\section*{Orbital-dependent nephelauxetic ratios from LCAO dilution}

A nephelauxetic ratio is the factor by which an electron-repulsion integral of a $d$ shell in a complex or a solid differs from the same integral in the free ion. In a linear combination of atomic orbitals (LCAO) the $e$ and $t_2$ orbitals of a cubic site can carry different metal amplitudes. If both sets share one radial function and only the one-centre metal term of each repulsion integral is kept, the ratios of the integrals with four, two and no $t_2$ orbitals form a geometric progression.

\subsection*{Premises}

\textbf{P1 (site).} The metal ion lies at the centre of a fixed regular octahedron or tetrahedron of ligands. The axes $x,y,z$ are the fourfold axes of the octahedron or the twofold axes of the tetrahedron. The real $d$ orbitals form the set $e$, with $\theta\sim 3z^2-r^2$ and $\varepsilon\sim x^2-y^2$, and the set $t_2$, with $\xi\sim yz$, $\eta\sim zx$ and $\zeta\sim xy$. Bethe's labels $\Gamma_3=E$ and $\Gamma_5=T_2$ supply the indices 3 and 5. Parity labels and spin--orbit coupling are omitted.

\textbf{P2 (orbitals).} The open-shell electrons occupy the five antibonding orbitals
\begin{equation}\label{eq:mo}
\psi_i=N_i\,(d_i-\lambda_iL_i),\qquad N_i=(1-2\lambda_is_i+\lambda_i^2)^{-1/2}.
\end{equation}
Here $L_i$ is a real normalised combination of ligand orbitals that transforms like $d_i$, and $s_i=\langle d_i|L_i\rangle$. By symmetry the $\psi_i$ are orthogonal and $N_i$ has one value $N_e$ for $e$ and one value $N_t$ for $t_2$. All other electrons form a frozen closed-shell core.

\textbf{P3 (central field).} Both sets share the radial function $R(r)=f^{3/2}R_0(fr)$, a dilated copy of the free-ion function $R_0$. A value $f<1$ describes an expanded shell.

\textbf{P4 (one-centre repulsion).} In a repulsion integral over the $\psi_i$, every term that contains a ligand function is dropped.

\textbf{P5 (bonding).} The $\psi_i$ are eigenfunctions of an effective one-electron Hamiltonian $\hat h$ in an orthonormal basis made of the five $d$ orbitals and three $p$ orbitals per ligand, so that $s_i=0$. The ligand orbitals are not coupled to one another and share one energy, which lies $\delta>0$ below the $d$ energy. Each bond has axial symmetry, with $d$--$p$ matrix elements $h_\sigma$ and $h_\pi$.

\subsection*{Results}

\textbf{1. Scaling.} Let $\beta_{55}$, $\beta_{35}$ and $\beta_{33}$ be the nephelauxetic ratios of the integrals that contain four $t_2$ orbitals, two orbitals of each set, and four $e$ orbitals. Under P1--P4,
\begin{equation}\label{eq:beta}
\beta_{55}=fN_t^4,\qquad \beta_{35}=fN_t^2N_e^2,\qquad \beta_{33}=fN_e^4 .
\end{equation}
Within each class the Racah parameters are the free-ion values $A_0$, $B_0$, $C_0$ multiplied by the ratio of that class. The ratios obey
\begin{equation}\label{eq:geo}
\beta_{35}^2=\beta_{33}\beta_{55},\qquad
\frac{\beta_{55}}{\beta_{35}}=\frac{\beta_{35}}{\beta_{33}}=\rho\equiv\frac{N_t^2}{N_e^2}.
\end{equation}

\textbf{2. Order.} Call the covalency $\sigma$-dominated if $3h_\sigma^2>4h_\pi^2$. Under P1--P5 this condition gives
\begin{equation}\label{eq:order}
\begin{aligned}
\beta_{33}&<\beta_{35}<\beta_{55} &&\text{(octahedron)},\\
\beta_{55}&<\beta_{35}<\beta_{33} &&\text{(tetrahedron)}.
\end{aligned}
\end{equation}
In the octahedron $e$ is $\sigma$-antibonding and $t_2$ is $\pi$-antibonding. With $N_e=N_\sigma$ and $N_t=N_\pi$, Eq.~\eqref{eq:beta} then reads $\beta_{55}=fN_\pi^4$, $\beta_{35}=fN_\pi^2N_\sigma^2$ and $\beta_{33}=fN_\sigma^4$. In the tetrahedron the $\sigma$ interaction acts on $t_2$, which reverses the order.

\textbf{3. Levels of a $d^5$ ion.} Under P1--P4, with energies measured from the sextet ${}^6A_1$, the ${}^4A_1$ level lies at
\begin{equation}\label{eq:A1}
E_A=(10B_0+5C_0)\,\beta_{35}.
\end{equation}
The two ${}^4E$ levels $E_-<E_+$ are the eigenvalues of the symmetric matrix $M$ with elements
\begin{equation}\label{eq:M}
\begin{aligned}
M_{11}&=(9B_0+3C_0)\,\beta_{55}+(4B_0+2C_0)\,\beta_{35},\\
M_{22}&=(8B_0+2C_0)\,\beta_{33}+(6B_0+3C_0)\,\beta_{35},\\
M_{12}&=2\sqrt3\,B_0\,\beta_{35}.
\end{aligned}
\end{equation}
For positive $B_0$ and $C_0$, the levels $E_-$ and $E_A$ coincide at $\rho=1$, and $E_-<E_A<E_+$ for $\rho<1$.

\subsection*{Proof of the scaling}

For real orbitals $\phi_i$, and with $q$ the elementary charge, write
\begin{equation}\label{eq:int}
(ij|kl)=\frac{q^2}{4\pi\epsilon_0}\iint
\frac{\phi_i(\mathbf r_1)\phi_j(\mathbf r_1)\,\phi_k(\mathbf r_2)\phi_l(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .
\end{equation}
For $d$ orbitals with a common radial function, the multipole expansion of $1/|\mathbf r_1-\mathbf r_2|$ turns this into a linear combination, with purely angular coefficients, of the Slater integrals
\begin{equation}\label{eq:slater}
F^{(\kappa)}=\frac{q^2}{4\pi\epsilon_0}\iint\frac{r_<^{\kappa}}{r_>^{\kappa+1}}\,
R(r_1)^2R(r_2)^2\,r_1^2r_2^2\,dr_1\,dr_2,\qquad \kappa=0,2,4,
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger radius. The Racah parameters are the combinations
\begin{equation}\label{eq:racah}
A=F^{(0)}-\frac{F^{(4)}}{9},\qquad
B=\frac{F^{(2)}}{49}-\frac{5F^{(4)}}{441},\qquad
C=\frac{35F^{(4)}}{441}.
\end{equation}

Insert P3 in Eq.~\eqref{eq:slater} and substitute $r'=fr$. Each measure $R(r)^2r^2\,dr$ becomes $R_0(r')^2r'^2\,dr'$. The kernel is homogeneous of degree $-1$ and yields one factor $f$. All three Slater integrals are thus multiplied by $f$, and so is every integral over the $d_i$.

Now insert Eq.~\eqref{eq:mo} in Eq.~\eqref{eq:int}. The product of four orbitals gives sixteen terms with the common prefactor $N_iN_jN_kN_l$. Fifteen contain a ligand function and are dropped by P4. The remaining term is
\begin{equation}\label{eq:dilute}
(ij|kl)_\psi=N_iN_jN_kN_l\,(ij|kl)_d=f\,N_t^{\,n}N_e^{\,4-n}\,(ij|kl)_0 ,
\end{equation}
where $n$ counts the $t_2$ orbitals among the four and the subscript 0 denotes the free ion.

The cases $n=4$, 2 and 0 are Eq.~\eqref{eq:beta}. Each free-ion integral is linear in $A_0$, $B_0$ and $C_0$, so multiplying it by a ratio is the same as multiplying these three parameters by that ratio. Dividing the expressions in Eq.~\eqref{eq:beta} by one another cancels $f$ and gives Eq.~\eqref{eq:geo}.

The odd cases bring no further parameter. For $n=3$ the factor is $fN_t^3N_e=(\beta_{55}\beta_{35})^{1/2}$. For $n=1$ the integral vanishes, because one of the twofold rotations about $x$, $y$, $z$ reverses the sign of the single $t_2$ orbital while leaving $\theta$ and $\varepsilon$ unchanged.

\subsection*{Proof of the order}

Let $-V_iL_i$ be the projection of $\hat h\,d_i$ on the ligand orbitals, with $V_i\ge0$. Then $V_i^2$ is the sum of the squared matrix elements between $d_i$ and all ligand $p$ orbitals. Since $\hat h$ has the symmetry of the site, $L_i$ transforms like $d_i$. Since the ligand orbitals are degenerate and uncoupled, each pair $(d_i,L_i)$ spans an invariant subspace of $\hat h$. With the ligand energy as zero, the antibonding orbital satisfies
\begin{equation}\label{eq:two}
\begin{pmatrix}\delta&-V_i\\-V_i&0\end{pmatrix}
\begin{pmatrix}1\\-\lambda_i\end{pmatrix}
=W_i\begin{pmatrix}1\\-\lambda_i\end{pmatrix},\qquad
W_i=\tfrac12\Bigl(\delta+\sqrt{\delta^2+4V_i^2}\Bigr).
\end{equation}
The second row gives $\lambda_i=V_i/W_i$, and the first then gives $V_i^2=W_i^2-\delta W_i$. Hence
\begin{equation}\label{eq:N}
N_i^2=\frac{1}{1+\lambda_i^2}=\frac{W_i}{2W_i-\delta}
=\frac12\left(1+\frac{\delta}{\sqrt{\delta^2+4V_i^2}}\right),
\end{equation}
which decreases strictly as $V_i/\delta$ grows.

To find $V_i$, write the angular part of $d_i$ as proportional to $\hat{\mathbf r}^{T}Q_i\hat{\mathbf r}$, with $Q_i$ symmetric and traceless and $\operatorname{Tr}Q_i^2=1$. The overlap of two such orbitals is the trace of the product of their matrices. For a bond along the unit vector $\mathbf n$, the $\sigma$ orbital has the matrix $(3\mathbf n\mathbf n^T-1)/\sqrt6$. The two $\pi$ orbitals have the matrices $(\mathbf n\mathbf m^T+\mathbf m\mathbf n^T)/\sqrt2$, with $\mathbf m$ either of two orthonormal vectors perpendicular to $\mathbf n$. The other two $d$ orbitals have angular momentum 2 about the bond and do not couple to $p$ orbitals.

The $\sigma$ and $\pi$ amplitudes of $d_i$ are therefore $\sqrt{3/2}\,\mathbf n^TQ_i\mathbf n$ and $\sqrt2\,\mathbf m^TQ_i\mathbf n$. Summing their squares over $\mathbf m$ and over the bonds gives
\begin{equation}\label{eq:V}
V_i^2=\sum_{\mathbf n}\Bigl\{\tfrac32h_\sigma^2\,(\mathbf n^TQ_i\mathbf n)^2
+2h_\pi^2\bigl[\,|Q_i\mathbf n|^2-(\mathbf n^TQ_i\mathbf n)^2\bigr]\Bigr\}.
\end{equation}

One member of each set suffices. Take $Q_\theta=\operatorname{diag}(-1,-1,2)/\sqrt6$, and $Q_\zeta$ with $xy$ and $yx$ elements $1/\sqrt2$ and zeros elsewhere. In the octahedron, $\theta$ receives $h_\sigma^2$ from each of the two bonds along $z$ and $h_\sigma^2/4$ from each of the other four. The orbital $\zeta$ receives $h_\pi^2$ from each of the four bonds in the $xy$ plane. In the tetrahedron, $\mathbf n=(\pm1,\pm1,\pm1)/\sqrt3$ with an even number of minus signs. Every bond then has $|Q_\theta\mathbf n|^2=|Q_\zeta\mathbf n|^2=1/3$, $\mathbf n^TQ_\theta\mathbf n=0$ and $(\mathbf n^TQ_\zeta\mathbf n)^2=2/9$. The sums are
\begin{equation}\label{eq:Vsum}
\begin{aligned}
V_e^2&=3h_\sigma^2, & V_t^2&=4h_\pi^2 &&\text{(octahedron)},\\
V_e^2&=\tfrac83h_\pi^2, & V_t^2&=\tfrac43h_\sigma^2+\tfrac89h_\pi^2 &&\text{(tetrahedron)}.
\end{aligned}
\end{equation}

Thus $V_e^2-V_t^2$ equals $3h_\sigma^2-4h_\pi^2$ in the octahedron and $-\tfrac49(3h_\sigma^2-4h_\pi^2)$ in the tetrahedron. For $\sigma$-dominated covalency, Eq.~\eqref{eq:N} gives $\rho>1$ in the first case and $\rho<1$ in the second. Equation~\eqref{eq:geo} then yields Eq.~\eqref{eq:order}.

\subsection*{Proof of the $d^5$ levels}

The levels depend on the exchange integrals $K_{ij}=(ij|ij)$ with $i\ne j$. For the free ion, with $y_i$ the normalised angular part of $d_i$, the multipole expansion gives
\begin{equation}\label{eq:K}
K_{ij}=g_2F^{(2)}+g_4F^{(4)},\qquad
g_\kappa=\frac{4\pi}{2\kappa+1}\sum_{\mu=-\kappa}^{\kappa}\left|\int y_iy_jY_{\kappa\mu}\,d\Omega\right|^2 .
\end{equation}
The monopole term vanishes by orthogonality. Evaluating the angular integrals as Gaunt coefficients and applying Eqs.~\eqref{eq:racah} and \eqref{eq:dilute} gives the ten integrals over the $\psi_i$:

\begin{center}
\begin{tabular}{lccl}
\hline
Pair & $49g_2$ & $441g_4$ & $K_{ij}$\\
\hline
$\xi\eta,\ \eta\zeta,\ \zeta\xi$ & 3 & 20 & $(3B_0+C_0)\beta_{55}$\\
$\xi\theta,\ \eta\theta$ & 1 & 30 & $(B_0+C_0)\beta_{35}$\\
$\xi\varepsilon,\ \eta\varepsilon$ & 3 & 20 & $(3B_0+C_0)\beta_{35}$\\
$\zeta\theta$ & 4 & 15 & $(4B_0+C_0)\beta_{35}$\\
$\zeta\varepsilon$ & 0 & 35 & $C_0\beta_{35}$\\
$\theta\varepsilon$ & 4 & 15 & $(4B_0+C_0)\beta_{33}$\\
\hline
\end{tabular}
\end{center}

The mixed integrals of any one $t_2$ orbital add up to $(4B_0+2C_0)\beta_{35}$, and those of either $e$ orbital to $(6B_0+3C_0)\beta_{35}$.

The sextet component with spin projection $5/2$ is the determinant with one spin-up electron in each $\psi_i$. Let $|i\rangle$ be the determinant obtained from it by lowering the spin in orbital $i$. All these determinants have the same orbital occupations, so their one-electron energies and direct Coulomb integrals cancel in energy differences. By the Slater--Condon rules, lowering spin $i$ removes four exchange terms and raises the energy by $\sum_{j\ne i}K_{ij}$, while $|i\rangle$ and $|j\rangle$ are coupled by $-K_{ij}$. A normalised real combination $\sum_ic_i|i\rangle$ therefore has the mean excitation energy
\begin{equation}\label{eq:form}
E[\mathbf c]=\sum_{i<j}K_{ij}\,(c_i-c_j)^2 .
\end{equation}

The vector with equal $c_i$ has zero excitation energy and is the sextet component with projection $3/2$. Vectors orthogonal to it are quartets. In the order $(\xi,\eta,\zeta,\theta,\varepsilon)$, choose
\begin{equation}\label{eq:vec}
\mathbf w=\frac{(2,2,2,-3,-3)}{\sqrt{30}},\qquad
\mathbf u=\frac{(1,1,-2,0,0)}{\sqrt6},\qquad
\mathbf v=\frac{(0,0,0,1,-1)}{\sqrt2}.
\end{equation}
The sextet is totally symmetric, so $\sum_ic_i|i\rangle$ transforms like $\sum_ic_i\psi_i^2$. The sums $\xi^2+\eta^2+\zeta^2$ and $\theta^2+\varepsilon^2$ are invariant, which makes $\mathbf w$ an $A_1$ state. Both $\xi^2+\eta^2-2\zeta^2$ and $\theta^2-\varepsilon^2$ transform like the $\theta$ component of $E$, and so do $\mathbf u$ and $\mathbf v$.

The quartet terms of $d^5$ are ${}^4G$, ${}^4F$, ${}^4D$ and ${}^4P$. In cubic symmetry they contain $A_1$ once, from ${}^4G$, and $E$ twice, from ${}^4G$ and ${}^4D$. The vectors in Eq.~\eqref{eq:vec} thus exhaust their symmetry blocks.

For $\mathbf w$, each of the six mixed pairs has $(c_i-c_j)^2=5/6$ and the other pairs give zero. Hence $E_A=\tfrac56(12B_0+6C_0)\beta_{35}$, which is Eq.~\eqref{eq:A1}. For $\mathbf u$, the pairs $\zeta\xi$ and $\eta\zeta$ each have weight $3/2$, and the mixed pairs contribute $(4B_0+2C_0)\beta_{35}$; this gives $M_{11}$. For $\mathbf v$, the pair $\theta\varepsilon$ has weight 2, and the mixed pairs contribute $(6B_0+3C_0)\beta_{35}$; this gives $M_{22}$. The coupling is
\begin{equation}\label{eq:off}
M_{12}=-\sum_{i\ne j}u_iK_{ij}v_j
=-\frac{2(-2B_0)-2(4B_0)}{\sqrt{12}}\,\beta_{35}=2\sqrt3\,B_0\beta_{35},
\end{equation}
which completes Eq.~\eqref{eq:M}. The eigenvalues are
\begin{equation}\label{eq:Epm}
E_\pm=\tfrac12(M_{11}+M_{22})\pm\sqrt{\tfrac14(M_{11}-M_{22})^2+M_{12}^2}.
\end{equation}

At $\rho=1$ they reduce to $E_-=(10B_0+5C_0)\beta_{35}=E_A$ and $E_+=(17B_0+5C_0)\beta_{35}$, the uniformly scaled ${}^4G$ and ${}^4D$ energies. For general $\rho$, put $k_t=3B_0+C_0$, $k_e=4B_0+C_0$ and $\bar k=2B_0+C_0$. These satisfy $k_tk_e+\bar k^2-2B_0^2=\bar k(k_t+k_e)$. With Eq.~\eqref{eq:geo},
\begin{equation}\label{eq:det}
\begin{aligned}
(E_--E_A)(E_+-E_A)&=(M_{11}-E_A)(M_{22}-E_A)-M_{12}^2\\
&=6\beta_{35}^2\bigl[(k_t\rho-\bar k)(k_e/\rho-\bar k)-2B_0^2\bigr]\\
&=6\beta_{35}^2\,\bar k\,\frac{(\rho-1)(k_e-k_t\rho)}{\rho}.
\end{aligned}
\end{equation}
Since $k_e>k_t>0$, this product is negative for $\rho<1$, so $E_A$ lies between the two ${}^4E$ levels. In particular, $\sigma$-dominated covalency at a tetrahedral site puts the lower ${}^4E$ level below ${}^4A_1$.

\subsection*{Illustration: model sites for Mn$^{2+}$ in ZnS and ZnSe}

Consider a $d^5$ ion on an unrelaxed cation site of a zinc-blende lattice, which is tetrahedral with bond length $\ell=\sqrt3\,a/4$. The selenide model takes the room-temperature lattice constant of ZnSe, $a$ = 5.6676~\AA{} (compiled value, Albrecht 1997). The sulfide model takes an assumed $a$ = 5.4~\AA.

The other parameters are all assumed, so the results belong to the two models and not to the materials. Both models have $B_0$ = 0.12~eV, $C_0$ = 0.40~eV and $f$ = 0.95. The selenide model has $|h_\sigma|$ = 1.0~eV, $|h_\pi|$ = 0.4~eV and $\delta$ = 3.0~eV. The sulfide model has $\delta$ = 4.0~eV. Both couplings are assumed to vary as $\ell^{-7/2}$, which makes them larger in the sulfide model by the factor 1.18. Both sites are $\sigma$-dominated.

Equations~\eqref{eq:Vsum} and \eqref{eq:N} give the metal weights, Eq.~\eqref{eq:beta} the ratios, and Eqs.~\eqref{eq:A1}, \eqref{eq:M} and \eqref{eq:Epm} the levels.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Sulfide model & Selenide model\\
\hline
$\ell$ (\AA) & 2.34 & 2.45\\
$V_e/\delta$ & 0.193 & 0.218\\
$V_t/\delta$ & 0.360 & 0.405\\
$N_e^2$ & 0.966 & 0.958\\
$N_t^2$ & 0.906 & 0.889\\
$\rho$ & 0.937 & 0.927\\
$\beta_{33}$ & 0.887 & 0.873\\
$\beta_{35}$ & 0.832 & 0.809\\
$\beta_{55}$ & 0.780 & 0.750\\
$E_-$ (eV) & 2.620 & 2.540\\
$E_A$ (eV) & 2.661 & 2.589\\
$E_+$ (eV) & 3.380 & 3.295\\
\hline
\end{tabular}
\end{center}

Both sites show the tetrahedral order $\beta_{55}<\beta_{35}<\beta_{33}$. In the selenide model the smaller $\delta$ outweighs the weaker coupling, so both values of $V_i/\delta$ are larger and all three ratios are smaller. Its ${}^4A_1$ level, which is proportional to $\beta_{35}$, lies 72~meV below that of the sulfide model. The splitting $E_A-E_-$, which vanishes when the three ratios are equal, grows from 41~meV in the sulfide model to 49~meV in the selenide model.

The scaled splitting $(E_A-E_-)/\beta_{35}$ is plotted against $\rho$, its only variable at fixed $B_0$ = 0.12~eV and $C_0$ = 0.40~eV, so both models lie on one curve, the selenide at $\rho$ = 0.927 and the sulfide at $\rho$ = 0.937. For $\rho<1$, the side of $\sigma$-dominated tetrahedral sites, the splitting is positive and grows as $\rho$ falls. As Eq.~\eqref{eq:det} requires, it vanishes at $\rho=1$ and again at $\rho=k_e/k_t$ = 1.16, and only between these values does ${}^4A_1$ lie below both ${}^4E$ levels.

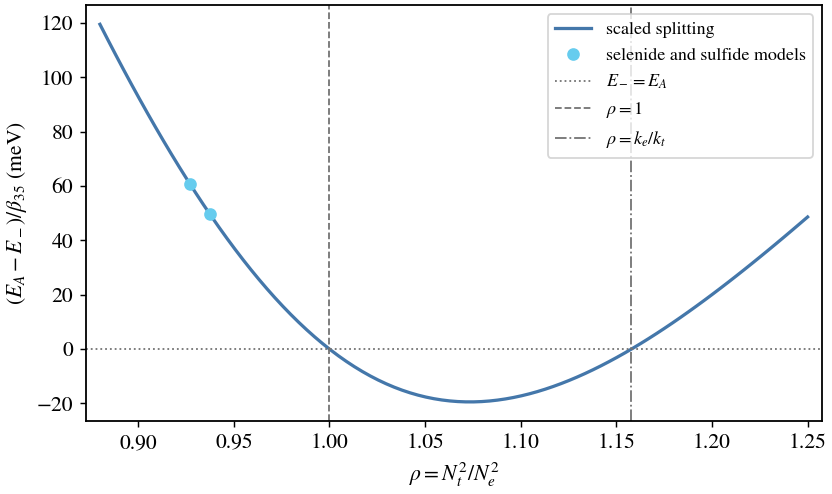

